# Appendix A. Elastic constants and stability of a trigonal crystal from six sound speeds

## A.1 Model and conventions

The six sound speeds chosen below and the density fix five elastic constants of a trigonal crystal of class $3m$ and leave two candidates for the sixth. This appendix derives the conditions for positive strain energy, uses them to choose between the candidates, and carries the errors of the data through to the stability margins.

The specimen is a model of a lithium tantalate substrate crystal. It is assumed to have the point group $3m$, to be homogeneous, linearly elastic and free of initial stress, and to have its piezoelectric coupling set to zero. All constants inferred below belong to this model. Deformations are adiabatic, so that one energy function governs both the waves and the stability, and the waves are plane bulk waves.

The axis $x_3$ lies along the threefold axis, $x_1$ is normal to a mirror plane, and $x_2$ completes a right-handed frame. The engineering strains are

$$
(e_1,\dots,e_6)=(\varepsilon_{11},\,\varepsilon_{22},\,\varepsilon_{33},\,2\varepsilon_{23},\,2\varepsilon_{13},\,2\varepsilon_{12}).
$$

The strain energy per unit volume is $w=\tfrac12\sum_{I,J}c_{IJ}e_Ie_J$, and the stresses are $T_I=\partial w/\partial e_I$. The crystal is called elastically stable if $w>0$ for every nonzero homogeneous strain.

## A.2 Conditions for positive strain energy

Write $\xi=e_1+e_2$ and $\zeta=e_1-e_2$. Rotating the strain by an angle $\varphi$ about $x_3$ leaves $\xi$ and $e_3$ unchanged, multiplies $\zeta+\mathrm{i}e_6$ by $\exp(2\mathrm{i}\varphi)$, and multiplies $e_5+\mathrm{i}e_4$ by $\exp(\mathrm{i}\varphi)$. For $\varphi=2\pi/3$ the invariant quadratic forms are therefore spanned by $\xi^2$, $\xi e_3$, $e_3^2$, the squared moduli of the two complex combinations, and the real and imaginary parts of their product.

The mirror $x_1\to-x_1$ reverses $e_5$ and $e_6$. It excludes the real part $\zeta e_5-e_4e_6$ and keeps the imaginary part $\zeta e_4+e_5e_6$. Six terms remain:

$$
\begin{aligned}
2w={}&\tfrac12(c_{11}+c_{12})\,\xi^2+2c_{13}\,\xi e_3+c_{33}\,e_3^2\\
&+c_{66}(\zeta^2+e_6^2)+2c_{14}(\zeta e_4+e_5e_6)+c_{44}(e_4^2+e_5^2),
\end{aligned}
\tag{A1}
$$

with $c_{66}=(c_{11}-c_{12})/2$. A twofold axis along $x_1$ acts on the strain as the mirror does, so (A1) holds for the classes $32$, $3m$ and $\bar3m$.

A strain consisting of $e_3$ alone or of $e_4$ alone shows that stability requires $c_{33}>0$ and $c_{44}>0$. With $\kappa=c_{13}/c_{33}$ and $\mu=c_{14}/c_{44}$, completing the squares gives

$$
\begin{aligned}
2w={}&\tfrac12Y\xi^2+c_{33}(e_3+\kappa\xi)^2+S(\zeta^2+e_6^2)\\
&+c_{44}\left[(e_4+\mu\zeta)^2+(e_5+\mu e_6)^2\right],
\end{aligned}
\tag{A2}
$$

where

$$
Y=c_{11}+c_{12}-\frac{2c_{13}^2}{c_{33}},\qquad S=c_{66}-\frac{c_{14}^2}{c_{44}}.
\tag{A3}
$$

The six squared combinations in (A2) are linearly independent, so each can be made nonzero while the other five vanish. The energy is thus positive if and only if the four margins $c_{33}$, $c_{44}$, $Y$ and $S$ are positive. Equivalently,

$$
\boxed{
\begin{aligned}
&c_{11}>|c_{12}|, && c_{33}(c_{11}+c_{12})>2c_{13}^2,\\
&c_{44}>0, && c_{44}(c_{11}-c_{12})>2c_{14}^2.
\end{aligned}}
\tag{A4}
$$

To prove the equivalence, suppose first that the margins are positive. Multiplying $Y$ by $c_{33}$ and $S$ by $2c_{44}$ gives the two product inequalities. These force $c_{11}+c_{12}>0$ and $c_{11}-c_{12}>0$, which together mean $c_{11}>|c_{12}|$. Conversely, (A4) makes $c_{11}+c_{12}$ positive, the first product inequality then gives $c_{33}>0$, and division returns $Y>0$ and $S>0$.

The margins $Y$ and $S$ are moduli of a wafer cut normal to $x_3$ with traction-free faces, $T_3=T_4=T_5=0$. An equal biaxial strain $e_1=e_2=\varepsilon$ relaxes to $e_3=-2\kappa\varepsilon$ and gives $T_1=T_2=Y\varepsilon$ and $w=Y\varepsilon^2$. An in-plane shear $e_6$ relaxes to $e_5=-\mu e_6$ and gives $T_6=Se_6$.

## A.3 The forward problem

A plane wave with unit normal $\mathbf n$, polarization $\mathbf U$ and phase speed $v$ in a medium of density $\rho$ obeys the Christoffel equation $\Gamma\mathbf U=\rho v^2\mathbf U$. The symmetric matrix $\Gamma$ follows from (A1), because $\mathbf U\cdot\Gamma\mathbf U$ equals $2w$ evaluated at

$$
e=(U_1n_1,\;U_2n_2,\;U_3n_3,\;U_2n_3+U_3n_2,\;U_1n_3+U_3n_1,\;U_1n_2+U_2n_1).
$$

For $\mathbf n$ along $x_1$ there is a longitudinal wave with $\rho v^2=c_{11}$. For $\mathbf n=(0,\sin\theta,\cos\theta)$, in the mirror plane, $\Gamma_{12}=\Gamma_{13}=0$ and

$$
\begin{aligned}
\Gamma_{11}&=c_{66}\sin^2\theta+c_{44}\cos^2\theta+2c_{14}\sin\theta\cos\theta,\\
\Gamma_{22}&=c_{11}\sin^2\theta+c_{44}\cos^2\theta-2c_{14}\sin\theta\cos\theta,\\
\Gamma_{33}&=c_{44}\sin^2\theta+c_{33}\cos^2\theta,\\
\Gamma_{23}&=(c_{13}+c_{44})\sin\theta\cos\theta-c_{14}\sin^2\theta.
\end{aligned}
\tag{A5}
$$

One wave is a shear wave polarized along $x_1$, with $\rho v^2=\Gamma_{11}$. The other two are polarized in the mirror plane. At $\theta=\pi/4$ the elements $\Gamma_{22}$, $\Gamma_{33}$ and $\Gamma_{23}$ become, respectively,

$$
P=\tfrac12(c_{11}+c_{44})-c_{14},\quad Q=\tfrac12(c_{33}+c_{44}),\quad G=\tfrac12(c_{13}+c_{44}-c_{14}),
$$

and the faster of these two waves has

$$
\rho v^2=\Lambda(G)\equiv\tfrac12(P+Q)+\sqrt{\tfrac14(P-Q)^2+G^2}.
\tag{A6}
$$

Turning the frame by $\pi$ about $x_3$ reverses $c_{14}$ and leaves (A4) unchanged. The sense of $x_2$ is fixed here by taking the oblique direction of the measurements to be $(0,1,1)/\sqrt2$.

## A.4 Data and inversion

The following readings are made up for the exercise. The density is 7500 kg/m³ with a standard uncertainty $\sigma_\rho$ of 20 kg/m³. Each speed has a standard uncertainty $\sigma_v$ of 10 m/s, rounding included. The seven errors are independent with zero mean, and the directions are taken to be free of error. Each speed $v_i$ defines a wave modulus $M_i=\rho v_i^2$.

| $i$ | Direction | Wave | $v_i$ (m/s) | $M_i$ (GPa) | Model expression |
|---|---|---|---|---|---|
| 1 | $x_1$ | longitudinal | 5570 | 232.7 | $c_{11}$ |
| 2 | $x_3$ | longitudinal | 6060 | 275.4 | $c_{33}$ |
| 3 | $x_3$ | shear | 3540 | 94.0 | $c_{44}$ |
| 4 | $x_2$ | shear, along $x_1$ | 3520 | 92.9 | $c_{66}$ |
| 5 | oblique | shear, along $x_1$ | 3320 | 82.7 | $\tfrac12(c_{44}+c_{66})+c_{14}$ |
| 6 | oblique | faster wave polarized in the mirror plane | 6020 | 271.8 | $\Lambda(G)$ |

The first five rows are linear in the constants and give

$$
\begin{gathered}
c_{11}=M_1,\qquad c_{33}=M_2,\qquad c_{44}=M_3,\\
c_{12}=M_1-2M_4,\qquad c_{14}=M_5-\tfrac12(M_3+M_4).
\end{gathered}
\tag{A7}
$$

Thus $c_{12}$ is 46.8 GPa and $c_{14}$ is -10.8 GPa. The same rows fix $P$ and $Q$, and with them the differences

$$
\begin{aligned}
p&=M_6-P=M_6-\tfrac12M_1-M_3-\tfrac12M_4+M_5,\\
q&=M_6-Q=M_6-\tfrac12M_2-\tfrac12M_3.
\end{aligned}
\tag{A8}
$$

By (A6) a solution requires $p\ge0$ and $q\ge0$. The data give 97.7 GPa and 87.1 GPa. The characteristic equation of the sixth wave is $G^2=pq$, which leaves the sign of $G$ open. With $b=c_{44}-c_{14}$,

$$
c_{13}^{\pm}=-b\pm2\sqrt{pq}.
\tag{A9}
$$

The two roots are 79.7 GPa and -289.2 GPa, and both reproduce all six speeds. No further wave speed along the four measured directions separates them. Along a coordinate axis the product $\xi e_3$ vanishes, so $c_{13}$ drops out of $\Gamma$. Along the oblique direction the remaining wave has the modulus $P+Q-M_6$ for either root.

The conditions (A4) do separate them. The three conditions without $c_{13}$ are met: $c_{11}>|c_{12}|$, $c_{44}>0$, and the ratio $2c_{14}^2/[c_{44}(c_{11}-c_{12})]$ is 0.0133. The ratio $2c_{13}^2/[c_{33}(c_{11}+c_{12})]$, which must also be below 1, is 0.165 for $c_{13}^+$ and 2.17 for $c_{13}^-$. A crystal with the second root has $Y<0$ and lowers its energy under the relaxed biaxial strain of Section A.2. The premise that the specimen is stable therefore selects $c_{13}^+$.

## A.5 Propagation of the errors

The errors are carried to first order. A density error $\delta\rho$ and speed errors $\delta v_i$ change the wave moduli by

$$
\delta M_i=M_i\frac{\delta\rho}{\rho}+2\rho v_i\,\delta v_i.
$$

Each constant in (A7) and (A9), and each margin in (A3), is a homogeneous function $f$ of degree one in the $M_i$. With $f_i=\partial f/\partial M_i$, Euler's theorem gives $\sum_if_iM_i=f$, and hence

$$
\delta f=f\,\frac{\delta\rho}{\rho}+2\rho\sum_{i=1}^{6}f_i\,v_i\,\delta v_i.
$$

Multiplying two such expressions and averaging over the independent errors yields

$$
\operatorname{cov}(f,g)=fg\left(\frac{\sigma_\rho}{\rho}\right)^2+\sum_{i=1}^{6}f_i\,g_i\,s_i^2,\qquad s_i=2\rho v_i\sigma_v.
\tag{A10}
$$

The standard uncertainty of $f$ is $\sigma_f=\sqrt{\operatorname{cov}(f,f)}$. An error in the density multiplies all margins by one positive factor, so it changes neither their signs nor the choice of root.

The derivatives of the five linear constants are the coefficients in (A7). For $c_{13}$, differentiating $G^2=pq$ gives $2\,\delta G=t\,\delta p+\delta q/t$, where $t=G/p=\pm\sqrt{q/p}$ carries the sign of the root. Therefore

$$
\delta c_{13}=\delta c_{14}-\delta c_{44}+t\,\delta p+\frac{\delta q}{t}.
\tag{A11}
$$

Inserting (A7) and (A8) gives the derivatives below. The numerical columns refer to the stable root, for which $t$ is 0.944.

| $i$ | $\partial c_{13}/\partial M_i$ | Value | $s_i$ (GPa) | Share of the variance of $c_{13}$ (%) |
|---|---|---|---|---|
| 1 | $-t/2$ | -0.47 | 0.84 | 2.1 |
| 2 | $-1/(2t)$ | -0.53 | 0.91 | 3.1 |
| 3 | $-3/2-t-1/(2t)$ | -2.97 | 0.53 | 33.7 |
| 4 | $-(1+t)/2$ | -0.97 | 0.53 | 3.6 |
| 5 | $1+t$ | 1.94 | 0.50 | 12.7 |
| 6 | $t+1/t$ | 2.00 | 0.90 | 44.2 |

The density supplies the remaining 0.6 %. The sixth speed contributes most. Since $|t+1/t|\ge2$, an error in $M_6$ is at least doubled on its way into $c_{13}$, whatever the values of $p$ and $q$. The third speed contributes the next largest share: $M_3$ enters through $b$, $p$ and $q$, and for $t>0$ all three contributions have the same sign.

Equation (A10) then gives the inferred constants with their uncertainties.

| Constant | Value (GPa) | Standard uncertainty (GPa) |
|---|---|---|
| $c_{11}$ | 232.7 | 1.0 |
| $c_{12}$ | 46.8 | 1.4 |
| $c_{13}$ | 79.7 | 2.7 |
| $c_{14}$ | -10.8 | 0.6 |
| $c_{33}$ | 275.4 | 1.2 |
| $c_{44}$ | 94.0 | 0.6 |

The constant $c_{13}$ has the largest absolute uncertainty. Because the constants share readings, their errors are correlated: the covariance of $c_{13}$ and $c_{14}$, divided by the product of their standard uncertainties, is 0.61. The uncertainties of the margins are accordingly computed from their derivatives with respect to the $M_i$.

## A.6 Stability margins and uniqueness

In terms of the wave moduli, $Y=2(M_1-M_4)-2c_{13}^2/M_2$ and $S=M_4-c_{14}^2/M_3$. Their variations are

$$
\begin{aligned}
\delta Y&=2\,\delta M_1+2\kappa^2\,\delta M_2-2\,\delta M_4-4\kappa\,\delta c_{13},\\
\delta S&=\mu(1+\mu)\,\delta M_3+(1+\mu)\,\delta M_4-2\mu\,\delta M_5.
\end{aligned}
\tag{A12}
$$

With $\delta c_{13}$ from (A11), and with $t$ and $\kappa$ taken for the root in question, (A10) gives the following results.

| Margin | Value (GPa) | Standard uncertainty (GPa) | Value divided by uncertainty |
|---|---|---|---|
| $c_{33}$ | 275.4 | 1.2 | 236 |
| $c_{44}$ | 94.0 | 0.6 | 160 |
| $S$ | 91.7 | 0.5 | 169 |
| $Y$, with $c_{13}^+$ | 233.4 | 3.8 | 61 |
| $Y$, with $c_{13}^-$ | -328.0 | 9.3 | -35 |

Every entry lies more than ten standard uncertainties from zero, including the negative one that rejects $c_{13}^-$.

The range of the sixth speed over which the selection is unique follows without linearization. Hold the density and the first five speeds fixed. The remaining condition in (A4) is then $|c_{13}|<c_*$, where

$$
c_*=\sqrt{\tfrac12c_{33}(c_{11}+c_{12})}.
$$

Here $c_*$ is 196.2 GPa and $b$ is 104.8 GPa, so $0<b<c_*$. By (A9), the root $c_{13}^-$ is stable for $2|G|<c_*-b$ and the root $c_{13}^+$ for $2|G|<c_*+b$. Since $\Lambda$ increases with $|G|$, these bounds translate into three speeds:

$$
\rho v_0^2=\Lambda(0),\qquad \rho v_-^2=\Lambda\!\left(\frac{c_*-b}{2}\right),\qquad \rho v_+^2=\Lambda\!\left(\frac{c_*+b}{2}\right).
\tag{A13}
$$

Their values are 4963 m/s, 5482 m/s and 6633 m/s. For $v_6<v_0$ no real $c_{13}$ fits the data. For $v_0<v_6<v_-$ two stable crystals fit, for $v_-\le v_6<v_+$ one does, and for $v_6\ge v_+$ none does.

The two branches of the margin $Y$ leave a common value at $v_0$ and cross zero far apart, that of $c_{13}^-$ at $v_-$ and that of $c_{13}^+$ at $v_+$. They are plotted against $v_6$ with the density and the first five speeds held fixed. Between the crossings, where the reading of 6020 m/s lies, only the branch of $c_{13}^+$ is positive.

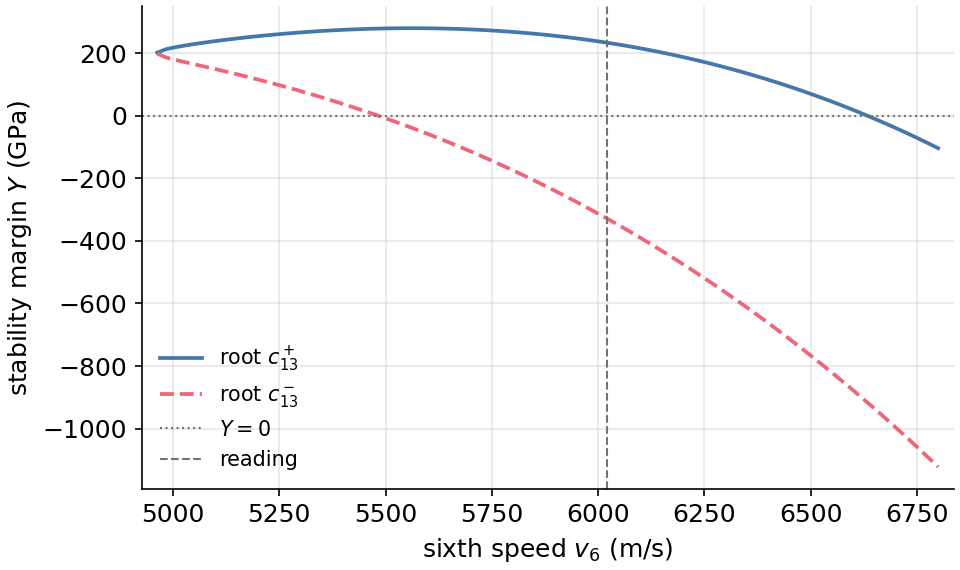

The reading lies 538 m/s above $v_-$ and 613 m/s below $v_+$. The data thus determine a single stable model crystal, with $c_{13}$ equal to 79.7 ± 2.7 GPa and a biaxial wafer modulus $Y$ of 233.4 ± 3.8 GPa.